Dear Jonas,

In a one-component model of a first-order ferroelectric, close below the transition to the cubic phase, the wall between two antiparallel domains holds a layer of nearly unpolarised crystal. One wrong choice of root makes this wall vanish from the theory. I set out the wrong attempt first, then repair it.

THE MODEL

Take the cubic–tetragonal transition of BaTiO₃ as the pattern for a model ferroelectric with one polarisation component P. The wall normal is x, and P lies in the wall plane, so P(x) carries no bound charge. There is no applied field. The free energy density is

f = f₀(P) + (g/2)(P′)²,
f₀(P) = (a/2)P² + (b/4)P⁴ + (c/6)P⁶,

with b < 0, c > 0, g > 0 and P′ = dP/dx. The coefficient a = α(T − T₀), with α > 0, carries all the temperature dependence. Write D = √(b² − 4ac).

The numbers below use these assumed parameters:

α = 7 × 10⁵ V m/(C K)
b = -8 × 10⁸ V m⁵/C³
c = 1.6 × 10¹⁰ V m⁹/C⁵
g = 10⁻¹⁰ V m³/C

They belong to the model, and so do all results computed from them. The temperature is 1 K below the transition temperature T_c, at which the cubic and the polarised minimum have equal energy. With the value of a at T_c derived further down, this gives a = 6.80 × 10⁶ V m/C.

THE ATTEMPT, WHICH IS WRONG

Line 1. In a uniform domain f₀′(P) = P(a + bP² + cP⁴) = 0. The nonzero solutions obey P² = (−b ± D)/(2c).

Line 2. Take the first nonzero solution met on leaving P = 0. This is the lower sign:

P₋² = (−b − D)/(2c), so P₋ = 0.104 C/m².

Line 3. Let the wall run from −P₋ to +P₋. Its first integral is (g/2)(P′)² = f₀(P) − f₀(P₋), and the right-hand side factorises:

(g/2)(P′)² = (c/6)(P² − P₋²)²(P² + s₋),
s₋ = 2P₋² + 3b/(2c) = −0.0533 C²/m⁴.

Line 4. Any wall from −P₋ to +P₋ has to pass through P = 0. There the right-hand side is (c/6)P₋⁴s₋, which is negative, while the left-hand side cannot be negative.

Wrong answer: at 1 K below T_c the domains carry 0.104 C/m², and no static wall can join two antiparallel ones.

THE SYMPTOM

Put P = 0 into the factorised form of line 3. It gives the energy of the supposed domain relative to the cubic phase:

f₀(P₋) − f₀(0) = −(c/6)P₋⁴s₋ = 1.68 × 10⁴ J/m³.

This is positive. The supposed domain lies above the cubic phase in energy, although the temperature is below T_c, where the polarised minimum lies lower. So P₋ cannot be the polarisation of the stable domain.

The curvature says the same. Differentiating f₀ twice and removing a with the condition of line 1 gives, at either nonzero solution,

f₀″ = 2P²(b + 2cP²).

At P₋ the bracket equals −D, so f₀″ = −2P₋²D < 0. The supposed domain sits on a maximum.

THE FAULTY LINE

It is line 2. The condition f₀′ = 0 finds maxima as well as minima. The sign of f₀″ tells them apart. With the upper sign the bracket b + 2cP² equals +D, so the minimum is the outer solution.

Lines 3 and 4 follow correctly from line 2, which is why the algebra raises no alarm. Indeed, inserting P₋² gives

s₋ = −(|b| + 2D)/(2c),

which is negative wherever P₋ is real. Below T_c the slip is possible as long as a > 0, that is, down to 10.7 K below T_c in this model. For a ≤ 0 we have D ≥ |b|, and the lower sign no longer gives a nonzero real P.

THE MENDED DERIVATION

Step 1: the domain. Take the outer minimum,

P₀² = (−b + D)/(2c), so P₀ = 0.198 C/m².

Step 2: the first integral. Minimising the total energy gives the Euler–Lagrange equation

gP″ = aP + bP³ + cP⁵.

Multiply by P′ and integrate. Far from the wall P → ±P₀ and P′ → 0, which fixes the constant:

(g/2)(P′)² = f₀(P) − f₀(P₀).

The right-hand side is a cubic polynomial in P². It has a double zero at P² = P₀², because f₀′(P₀) = 0. Hence it equals (c/6)(P² − P₀²)²(P² + s). Comparing the P⁴ terms gives b/4 = (c/6)(s − 2P₀²), or

s = 2P₀² + 3b/(2c) = (2D − |b|)/(2c).

Step 3: the meaning of s. At P = 0 the factorised form reads

f₀(0) − f₀(P₀) = (c/6)P₀⁴s.

So s > 0 means that the polarised phase is the stable one, and s = 0 marks T_c. There D = |b|/2, hence a = 3b²/(16c). At a distance δ = T_c − T below the transition,

a = 3b²/(16c) − αδ,
D² = b²/4 + 4cαδ.

For δ = 1 K this yields s = 0.00328 C²/m⁴, which is positive. The obstacle of line 4 is gone.

Step 4: the integration. For |P| < P₀ the slope cannot vanish. Choose the wall on which P rises with x and place P = 0 at x = 0. Then

x √(c/(3g)) = ∫ dP / [(P₀² − P²)√(P² + s)], taken from 0 to P.

Substitute w = P/√(P² + s). Then dP/√(P² + s) = dw/(1 − w²), and P₀² − P² = [P₀² − (P₀² + s)w²]/(1 − w²). The integrand becomes dw/[P₀² − (P₀² + s)w²], whose integral is an inverse hyperbolic tangent:

tanh u = w√(P₀² + s)/P₀, where u = kx and
k = √[cP₀²(P₀² + s)/(3g)].

Solve for w², insert it in P² = sw²/(1 − w²), and multiply numerator and denominator by cosh²u. The result is

P(x) = P₀ sinh u / √(A + sinh²u), with A = 1 + P₀²/s.

This is the exact wall profile of the model for s > 0.

Step 5: the thickness. Measure the layer between the two points where P² has fallen to half its domain value. There sinh²u = A, so

L = (2/k) arsinh √A.

In the model at 1 K below T_c, A = 12.9, 1/k = 3.36 nm and L = 13.4 nm.

For a ruler, take the compiled lattice constant a_lat = 3.994 Å of tetragonal BaTiO₃ at 300 K (Wikipedia). L spans 33.5 such lengths. Far from the wall, 1 − P²/P₀² becomes proportional to exp(−2u), so the tail decays over 1/(2k) = 1.68 nm, which is also longer than a_lat.

HOW THE WALL SPLITS

Let T approach T_c from below. Then s → 0 and A → ∞, while k tends to the finite value

k_c = P_c²√(c/(3g)), with P_c² = 3|b|/(4c).

Choose any fixed fraction η between 0 and 1. The profile reaches P = ηP₀ at sinh u = η√[A/(1 − η²)], and this u grows without limit. The region with |P| < ηP₀ therefore becomes infinitely wide, however small η is. The slope at its centre, P₀²√(cs/(3g)), goes to zero.

The flanks stay finite. For two fractions η₁ < η₂ on the same side, the distance between the points tends to

(1/k_c) ln{η₂√(1 − η₁²) / [η₁√(1 − η₂²)]}.

So the single wall turns into two fronts of finite width with a paraelectric layer between them. At s = 0 the state P = 0 is itself a minimum, because there a = cP₀⁴/3 > 0.

What does the wall look like as it splits? The exact profile P(x) is plotted at δ = 1 K, 0.01 K and 1 × 10⁻⁴ K, with α, b, c and g held at their assumed values. As δ shrinks, the centre flattens into a widening layer near P = 0, while the two fronts beside it stay narrow.

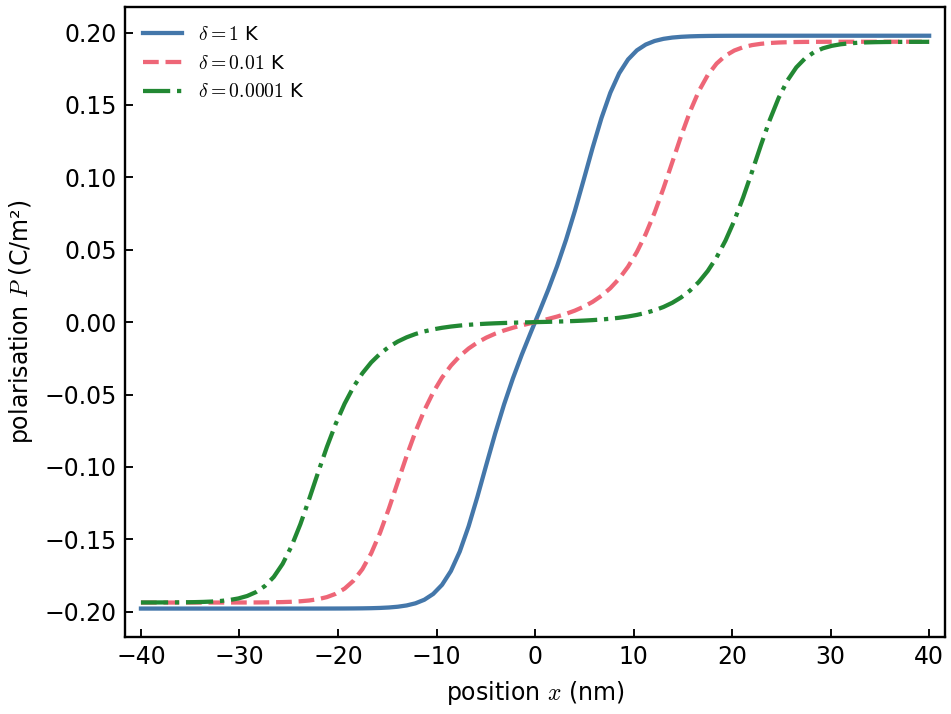

The layer grows logarithmically. For large A, 2 arsinh √A approaches 2 ln(2√A), and for small δ, s approaches 4αδ/|b|. Close to T_c, each tenfold reduction of δ therefore adds an amount that tends to ln 10/k_c = 8.41 nm. At δ = 0.01 K the full formula gives L = 30.5 nm.

THE SIZE OF THE ERROR

All values are for the model at 1 K below T_c.

Domain polarisation
  wrong: 0.104 C/m²
  right: 0.198 C/m²

Energy density relative to the cubic phase
  wrong: 1.68 × 10⁴ J/m³
  right: −1.34 × 10⁴ J/m³

Curvature f₀″ at the domain value
  wrong: −9.83 × 10⁶ V m/C
  right: 3.54 × 10⁷ V m/C

Wall between antiparallel domains
  wrong: none
  right: thickness L = 13.4 nm

The slip makes the polarisation too small by 47.3 per cent.  The energy difference and the curvature both take the wrong sign.

The graver error is the lost wall. If you put P₋ into the finished formula instead, k² becomes −P₋²D/(2g), which is negative, and the real decay length disappears. So test the root before you compute any width: b + 2cP₀² has to be positive for a domain, and s has to be positive for the wall.

Yours,
Katrin